\section*{Photon-noise bound for locating a buried periodic mark}

\subsection*{Problem}

A copper grating of period $p=4\ \mu\mathrm{m}$ is buried in a wafer and imaged in reflection through the back surface, once before thinning and once after. The substrate between that surface and the mark is $t_1=775\ \mu\mathrm{m}$ thick in the first image and $t_2=50\ \mu\mathrm{m}$ in the second. The coordinate $x$ runs across the grating lines and is referred to the wafer plane. The mark position $x_0$ is that of a chosen maximum of the image, known beforehand to lie in an open interval shorter than $p$.

The optical parameters below are assumed values of a model system, and the numerical results belong to that model.

\begin{itemize}
\item The back surface reflects an assumed fraction $R=0.1$ of the light and transmits $1-R$ in either direction. The reflected illumination forms a uniform background.
\item The substrate has an assumed intensity absorption coefficient $a=10\ \mathrm{cm}^{-1}$. Light from the mark crosses it once each way at normal incidence. Multiple reflections are omitted, and intensities add.
\item As rendered by the optics, the mark has the reflectance $r_0[1+V_0\cos k(x-x_0)]$, where $k=2\pi/p$, with assumed values $r_0=0.5$ and $V_0=0.9$ at both thicknesses.
\item Pixels tile a fixed window of length $L$ that holds a whole number of periods. Their counts are independent Poisson variables, with no other noise.
\end{itemize}

The exposure $E$ is the mean number of photons that would be detected from the window if all incident light were returned. Each image has $E=1.0 \times 10^{5}$, and the two images are statistically independent. Every parameter except the mark position is known.

(a) Find a lower bound on the standard deviation of any unbiased estimate of $x_0$ from each image.

(b) Bound the standard deviation of any unbiased estimate of the shift of the mark between the images.

(c) Find the least total exposure, and its division between the images, for which this bound permits a standard deviation of $s=5$ nm in the shift.

\subsection*{Result}

Let the mean number of detected photons per unit length be
\begin{equation}
\lambda(x)=\frac{N}{L}\left[1+V\cos k(x-x_0)\right],\qquad 0<V<1,
\label{eq:image}
\end{equation}
where $N$ is the mean total count, background included, and $V$ is the contrast. For Poisson counts over whole periods, an unbiased estimate of $x_0$ has a standard deviation
\begin{equation}
\sigma\ge b=\frac{p}{2\pi\sqrt{N\,g(V)}},\qquad g(V)=1-\sqrt{1-V^2}.
\label{eq:bound}
\end{equation}

(a) The bound is $b_1=15.5$ nm before thinning and $b_2=5.45$ nm after.

(b) The standard deviation of the shift is at least $16.4$ nm.

(c) The total exposure must be at least $1.76 \times 10^{6}$ photons, and at this minimum the first image takes the fraction $0.740$.

\subsection*{Solution}

\paragraph{Variance and information.}
Pixel $j$ has the mean count $\mu_j=\int_j\lambda\,dx$. The probability of a set of counts $n_j$ is
\begin{equation}
P=\prod_j\frac{\mu_j^{\,n_j}e^{-\mu_j}}{n_j!}.
\end{equation}
A prime denotes $\partial/\partial x_0$, and angle brackets denote the average over counts. Define the score
\begin{equation}
S=\frac{P'}{P}=\sum_j\left(\frac{n_j}{\mu_j}-1\right)\mu_j'.
\end{equation}
Each count has mean and variance $\mu_j$, and different counts are independent. Hence $\langle S\rangle=0$, and the Fisher information of the pixel counts is
\begin{equation}
J=\langle S^2\rangle=\sum_j\frac{(\mu_j')^2}{\mu_j}.
\end{equation}

Let $\hat x$ be an estimate of finite variance $\sigma^2$ with $\langle\hat x\rangle=x_0$ throughout the allowed interval, and suppose that this average may be differentiated term by term. Differentiation gives $\langle\hat xS\rangle=1$, so that $\langle(\hat x-x_0)S\rangle=1$. The Cauchy--Schwarz inequality then yields the Cram\'er--Rao inequality
\begin{equation}
\sigma^2J\ge1.
\label{eq:cr}
\end{equation}

Within one pixel the Cauchy--Schwarz inequality also gives
\begin{equation}
(\mu_j')^2=\left(\int_j\frac{\lambda'}{\sqrt\lambda}\,\sqrt\lambda\,dx\right)^2
\le\mu_j\int_j\frac{(\lambda')^2}{\lambda}\,dx.
\end{equation}
Dividing by $\mu_j$ and summing over the pixels,
\begin{equation}
J\le I=\int_0^L\frac{(\lambda')^2}{\lambda}\,dx.
\label{eq:info}
\end{equation}
Thus $\sigma\ge I^{-1/2}$ for any pixel size.

\paragraph{The integral.}
Put $\theta=k(x-x_0)$, so that $\lambda'=(N/L)Vk\sin\theta$. Because the window holds whole periods, the average over it equals the average over one period, whatever the value of $x_0$:
\begin{equation}
I=\frac{Nk^2}{2\pi}\int_{-\pi}^{\pi}\frac{V^2\sin^2\theta}{1+V\cos\theta}\,d\theta.
\end{equation}
Writing $V^2\sin^2\theta=(1-V^2\cos^2\theta)-(1-V^2)$ splits the integrand:
\begin{equation}
\frac{V^2\sin^2\theta}{1+V\cos\theta}=1-V\cos\theta-\frac{1-V^2}{1+V\cos\theta}.
\end{equation}
The cosine averages to zero. For the last term the substitution $u=\tan(\theta/2)$ gives
\begin{equation}
\frac{1}{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{1+V\cos\theta}
=\frac1\pi\int_{-\infty}^{\infty}\frac{du}{(1+V)+(1-V)u^2}
=\frac{1}{\sqrt{1-V^2}}.
\end{equation}
Therefore
\begin{equation}
I=Nk^2\left(1-\sqrt{1-V^2}\right)=Nk^2g(V).
\label{eq:closed}
\end{equation}
Since $N$ and $g$ are pure numbers, $I$ is an inverse squared length. Equations \eqref{eq:cr}, \eqref{eq:info} and \eqref{eq:closed} together prove \eqref{eq:bound}, with $b=I^{-1/2}$.

\paragraph{(a) The two images.}
Light returned by the mark passes the back surface twice and travels a distance $2t$ in the substrate. Averaged over a period, it is the fraction
\begin{equation}
q=r_0(1-R)^2e^{-2at}
\end{equation}
of the incident light. Adding the background gives $\lambda=(E/L)[R+q+qV_0\cos\theta]$, which has the form \eqref{eq:image} with
\begin{equation}
N=E(R+q),\qquad V=\frac{V_0\,q}{R+q}.
\label{eq:NV}
\end{equation}
Before thinning the exponent is $2at_1=2\times10\ \mathrm{cm}^{-1}\times0.0775\ \mathrm{cm}=1.55$. With $k=1.57\ \mu\mathrm{m}^{-1}$, the two thicknesses give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Before thinning & After thinning\\
\hline
$2at$ & $1.55$ & $0.100$\\
$q$ & $0.0860$ & $0.366$\\
$N$ (photons) & $1.86 \times 10^{4}$ & $4.66 \times 10^{4}$\\
$V$ & $0.416$ & $0.707$\\
$g(V)$ & $0.0906$ & $0.293$\\
$I$ ($\mathrm{nm}^{-2}$) & $0.00416$ & $0.0337$\\
\hline
\end{tabular}
\end{center}

Inserting $p/2\pi=637$ nm and the products $Ng$ in \eqref{eq:bound},
\begin{equation}
b_1=\frac{ 637\ \mathrm{nm} }{\sqrt{ 1690 }}=15.5\ \mathrm{nm},\qquad
b_2=\frac{ 637\ \mathrm{nm} }{\sqrt{ 1.37 \times 10^{4} }}=5.45\ \mathrm{nm}.
\end{equation}
The ratio of the bounds separates into a count factor and a contrast factor:
\begin{equation}
\frac{b_1}{b_2}=\sqrt{\frac{N_2}{N_1}}\,\sqrt{\frac{g(V_2)}{g(V_1)}}
=1.58\times1.80=2.85.
\end{equation}
In this model the contrast factor is the larger. The contrast rises because thinning increases $q$ while the background $R$ stays fixed.

Compared with a bound in which only the count $N$ varies and the contrast is held at $V_2=0.707$, the full bound $b$ rises much faster with the substrate thickness $t$. Both are plotted for $E=1.0 \times 10^{5}$, $R=0.1$ and $a=10\ \mathrm{cm}^{-1}$, and they cross at $t_2$, where $b_2=5.45$ nm. At $t_1$ the loss of photons alone raises the bound to 8.63 nm, and the loss of contrast takes it on to $b_1=15.5$ nm.

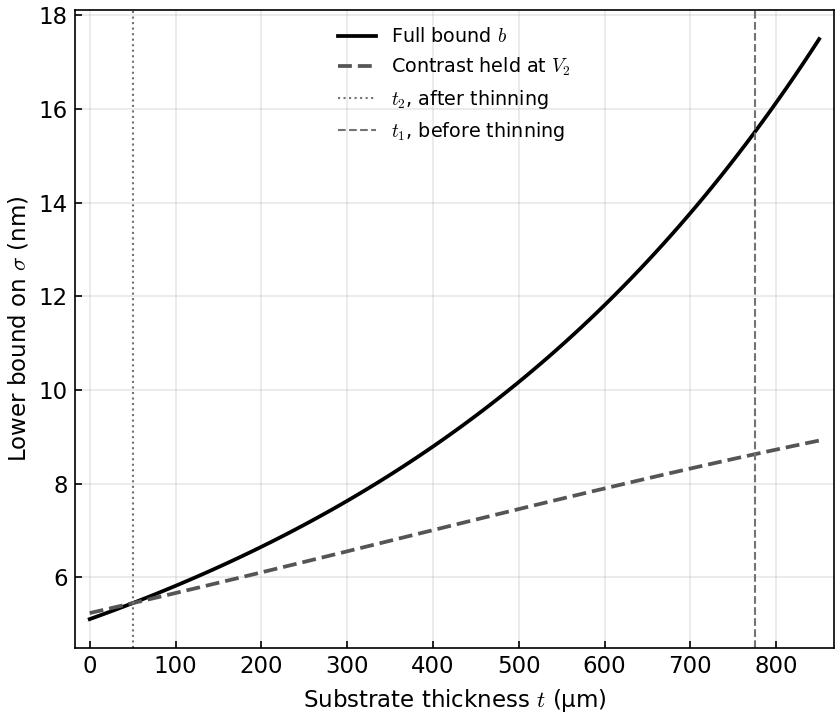

\paragraph{(b) The shift.}
Let the mark positions in the two images be $x_1$ and $x_2$, measured in a common frame, and let $\hat\Delta$ be an unbiased estimate of $\Delta=x_2-x_1$ formed from both sets of counts. The scores $S_1$ and $S_2$ are independent, with zero means and variances $J_1$ and $J_2$, taken to be nonzero. Differentiating $\langle\hat\Delta\rangle=x_2-x_1$ with respect to each position gives $\langle\hat\Delta S_1\rangle=-1$ and $\langle\hat\Delta S_2\rangle=1$. The combination $U=S_2/J_2-S_1/J_1$ therefore obeys
\begin{equation}
\langle(\hat\Delta-\Delta)U\rangle=\langle U^2\rangle=\frac1{J_1}+\frac1{J_2}.
\end{equation}
The Cauchy--Schwarz inequality and \eqref{eq:info} give
\begin{equation}
\sigma_\Delta^2\ge\frac1{J_1}+\frac1{J_2}\ge b_1^2+b_2^2,
\label{eq:shift}
\end{equation}
so that
\begin{equation}
\sigma_\Delta\ge\sqrt{(15.5\ \mathrm{nm})^2+(5.45\ \mathrm{nm})^2}=16.4\ \mathrm{nm}.
\end{equation}
The image taken before thinning contributes the fraction $0.890$ of $b_1^2+b_2^2$.

\paragraph{(c) The exposure.}
By \eqref{eq:NV}, $N$ is proportional to the exposure and $V$ is independent of it. Keep $b_1$ and $b_2$ for the values found at exposure $E$. With new exposures $E_1$ and $E_2$, inequality \eqref{eq:shift} becomes
\begin{equation}
\sigma_\Delta^2\ge E\left(\frac{b_1^2}{E_1}+\frac{b_2^2}{E_2}\right).
\end{equation}
Write $E_1=fE_{\mathrm{tot}}$ and $E_2=(1-f)E_{\mathrm{tot}}$ with $0<f<1$. The identity
\begin{equation}
\frac{b_1^2}{f}+\frac{b_2^2}{1-f}=(b_1+b_2)^2+\frac{[(1-f)b_1-fb_2]^2}{f(1-f)}
\end{equation}
shows that, at fixed total exposure, the bound is least for
\begin{equation}
f=\frac{b_1}{b_1+b_2}=0.740.
\end{equation}
A necessary condition for $\sigma_\Delta\le s$ is then
\begin{equation}
E_{\mathrm{tot}}\ge E\left(\frac{b_1+b_2}{s}\right)^2
=1.0 \times 10^{5}\times\left(\frac{ 21.0\ \mathrm{nm} }{ 5\ \mathrm{nm} }\right)^2=1.76 \times 10^{6}.
\end{equation}
At this minimum the exposure is $E_1=1.30 \times 10^{6}$ photons before thinning and $E_2=4.57 \times 10^{5}$ photons after.